# Single-level interface trap: comments on its admittance

**Result.** In an n-type silicon capacitor, $N_t$ identical interface traps per area exchange electrons with the conduction band alone. With $q>0$ the elementary charge, $f_0$ the steady occupancy, $c_n$ the capture coefficient and $n_s$ the steady electron density at the surface,

$$C_{it}=\frac{q^2N_t}{kT}f_0(1-f_0),\qquad \tau=\frac{f_0}{c_nn_s},\qquad \frac{G_p}{\omega}=C_{it}\frac{\omega\tau}{1+\omega^2\tau^2}.$$

Signals vary as $e^{i\omega t}$, and all admittances are per area. The trap branch lies parallel to a lossless depletion capacitance, and the series oxide capacitance has been removed from $G_p$.

## Comments on the derivation

**On "$\tau=f_0/(c_nn_s)$": where did emission go?** The occupancy obeys $\dot f=c_nn(1-f)-e_nf$. The emission rate $e_n$ is constant, because the trap keeps its distance from the band edge at the surface. Setting $\dot f=0$ gives $e_n=c_nn_s(1-f_0)/f_0$. A deviation $\delta f$ at fixed $n$ therefore decays at the rate

$$\frac1\tau=c_nn_s+e_n=\frac{c_nn_s}{f_0}.$$

Emission is contained in the factor $f_0$.

**On "$f_0(1-f_0)$": one factor from capture, one from $\tau$.** Let the surface potential change by $\delta\psi$, with $q|\delta\psi|\ll kT$. For nondegenerate electrons in equilibrium with the bulk, $\delta n=n_s\,q\,\delta\psi/kT$. To first order,

$$\left(i\omega+\frac1\tau\right)\delta f=c_nn_s(1-f_0)\frac{q\,\delta\psi}{kT}
\quad\Rightarrow\quad
\delta f=\frac{f_0(1-f_0)}{1+i\omega\tau}\,\frac{q\,\delta\psi}{kT}.$$

The empty fraction $1-f_0$ comes from capture, and $f_0$ comes from $c_nn_s\tau$.

**On "$G_p/\omega$": the sign.** The trap charge changes by $\delta Q=-qN_t\,\delta f$, and the branch admittance is

$$Y=-\frac{i\omega\,\delta Q}{\delta\psi}=\frac{i\omega C_{it}}{1+i\omega\tau}.$$

Its real part is $G_p=C_{it}\,\omega^2\tau/(1+\omega^2\tau^2)$. The function $x/(1+x^2)$ has its maximum $1/2$ at $x=1$, so $G_p/\omega$ peaks at $C_{it}/2$ where $\omega\tau=1$.

**On "read off the trap density": one bias does not suffice.** A spectrum at one bias fixes two numbers, $C_{it}$ and $\tau$. Even with $n_s$ known, three unknowns remain: $N_t$, $f_0$ and $c_n$. For every $f_0$ between 0 and 1 there are values of $N_t$ and $c_n$ that give the same spectrum. A second bias removes this freedom.

## The inverse problem

The following readings are made for this exercise and rounded as data are. The capacitor is at 150 K.

| Bias | $G_p/\omega$ at 5000 Hz (nF/cm²) | $G_p/\omega$ at 50000 Hz (nF/cm²) |
|---|---|---|
| A | 29.9 | 30.0 |
| B | 22.0 | 50.1 |

Each reading has a relative standard error of 1 %, rounding included. From A to B the surface potential rises by 15.0 mV, with standard error 0.2 mV. At A the surface electron density is 2.0 × 10¹² cm⁻³, with relative standard error 5 %. All errors are independent; temperature and frequencies are taken as free of error.

**Find** $N_t$, $c_n$ and the trap level relative to the Fermi level at bias A.

## Comments on the solution

**Two frequencies replace the peak.** Let $y_1,y_2$ be the readings at $\omega_1<\omega_2$, with $\kappa=\omega_2/\omega_1$, $R=y_1/y_2$ and $x_1=\omega_1\tau$. Division removes $C_{it}$:

$$R=\frac{1+\kappa^2x_1^2}{\kappa(1+x_1^2)}
\quad\Rightarrow\quad
x_1^2=\frac{\kappa R-1}{\kappa(\kappa-R)},\qquad C_{it}=y_1\frac{1+x_1^2}{x_1}.$$

A positive solution requires $1/\kappa<R<\kappa$. The readings give

| Bias | $\tau$ (µs) | $C_{it}$ (nF/cm²) |
|---|---|---|
| A | 10.0 | 104 |
| B | 5.99 | 121 |

**The two time constants give the occupancy.** Write $r=n_B/n_A=e^{q\Delta\psi/kT}$ and $p=\tau_A/\tau_B$. Since $c_nn_A\tau_A=f_A$ and $e_n\tau_A=1-f_A$,

$$p=\tau_A(rc_nn_A+e_n)=1+(r-1)f_A
\quad\Rightarrow\quad f_A=\frac{p-1}{r-1}.$$

Here $r=$ 3.19, $p=$ 1.68 and $f_A=$ 0.308. The remaining parameters follow:

- $N_t=kT\,C_A/[q^2f_A(1-f_A)]=$ 3.94 × 10¹⁰ cm⁻².
- $c_n=f_A/(\tau_An_A)=$ 1.53 × 10⁻⁸ cm³/s.
- $E_t-E_F=kT\ln[(1-f_A)/f_A]=$ 10.4 meV at bias A. This $E_t$ is the effective level, which includes any degeneracy factor.

**The unused number tests the model.** So far $C_B$ has not entered. From $f_B=rf_A/p$ and $1-f_B=(1-f_A)/p$ follows

$$\frac{C_B}{C_A}=\frac{r}{p^2}.$$

The mismatch $\chi=\ln(C_B/C_A)-\ln r+2\ln p$ should vanish within error. It is 0.021, and its standard error, derived below, is 0.033. The data are consistent with one level at this accuracy.

Compared with bias A, bias B has a higher peak of $G_p/\omega$, at 26.5 kHz instead of 15.8 kHz. The curves are the single-level spectra at 150 K with the tabulated $C_{it}$ and $\tau$, so they pass through the readings by construction. The horizontal line marks $C_Ar/(2p^2)$, the peak height that one level requires at B; the peak of curve B lies slightly above it, a mismatch within the standard error.

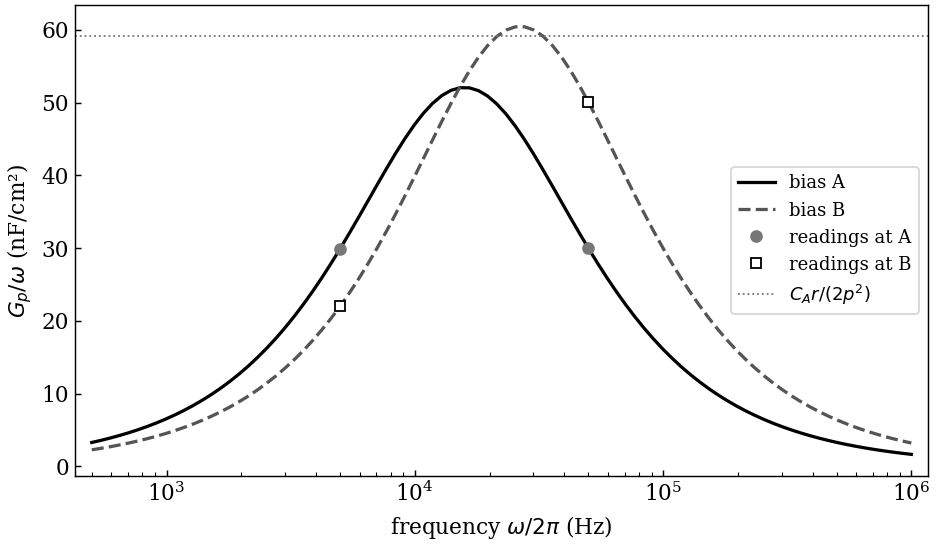

## Comments on the errors

**From readings to $\tau$ and $C_{it}$.** Let $\eta_j$ be the small relative error of $y_j$. With $x_j=\omega_j\tau$,

$$s_j=\frac{\partial\ln y_j}{\partial\ln\tau}=\frac{1-x_j^2}{1+x_j^2},\qquad \eta_j=\delta\ln C_{it}+s_j\,\delta\ln\tau.$$

Solving the pair, with $D=s_1-s_2$,

$$\delta\ln\tau=\frac{\eta_1-\eta_2}{D},\qquad
\delta\ln C_{it}=\frac{s_1\eta_2-s_2\eta_1}{D}.$$

A scale error common to both readings leaves $\tau$ unchanged and passes fully into $C_{it}$.

**Where to place the two frequencies.** Substitution of $x_2=\kappa x_1$ gives

$$D=\frac{2(\kappa^2-1)}{\kappa^2+1+x_1^{-2}+\kappa^2x_1^2}.$$

For fixed $\kappa$ this is largest at $x_1^2=1/\kappa$, that is, at $\omega_1\omega_2=1/\tau^2$. The error of $\tau$ is then smallest.

**From $\tau$ to the occupancy.** With $\epsilon=q\,\delta(\Delta\psi)/kT$, so that $\delta r=r\epsilon$,

$$\delta f_A=\frac{p}{r-1}(\delta\ln\tau_A-\delta\ln\tau_B)-\frac{rf_A}{r-1}\epsilon.$$

The level error is $-kT\,\delta f_A/[f_A(1-f_A)]$.

**$C_A$ and $\tau_A$ share their errors.** Both depend on $\eta_{A1}$ and $\eta_{A2}$, so the coefficients of each are combined before squaring. Define

$$K=\frac{1-2f_A}{f_A(1-f_A)},\qquad L=\frac{Kp}{r-1}.$$

From $\delta\ln N_t=\delta\ln C_A-K\,\delta f_A$, collecting each independent error gives

$$\delta\ln N_t=\frac{(s_{A1}+L)\eta_{A2}-(s_{A2}+L)\eta_{A1}}{D_A}+L\frac{\eta_{B1}-\eta_{B2}}{D_B}+\frac{Krf_A}{r-1}\epsilon.$$

At $f_A=1/2$, $K$ vanishes and the occupancy error drops out to first order. For the capture coefficient, with $\eta_n$ the relative error of $n_A$,

$$\delta\ln c_n=\frac{\delta\ln\tau_A-p\,\delta\ln\tau_B}{p-1}-\frac{r}{r-1}\epsilon-\eta_n.$$

For the mismatch,

$$\delta\chi=\delta\ln C_B-\delta\ln C_A+2(\delta\ln\tau_A-\delta\ln\tau_B)-\epsilon,$$

where the expressions in $\eta_j$ are inserted before squaring. Each standard error, relative for $N_t$ and $c_n$, is the square root of the sum of squared coefficients times variances.

| Quantity | Value | Standard error |
|---|---|---|
| $N_t$ (cm⁻²) | 3.94 × 10¹⁰ | 9.0 × 10⁸ |
| $c_n$ (cm³/s) | 1.53 × 10⁻⁸ | 9.4 × 10⁻¹⁰ |
| $E_t-E_F$ at A (meV) | 10.4 | 0.73 |

The density reading supplies more than half of the variance of $c_n$. It does not enter $N_t$ or the level, which involve the densities only through their ratio $r$.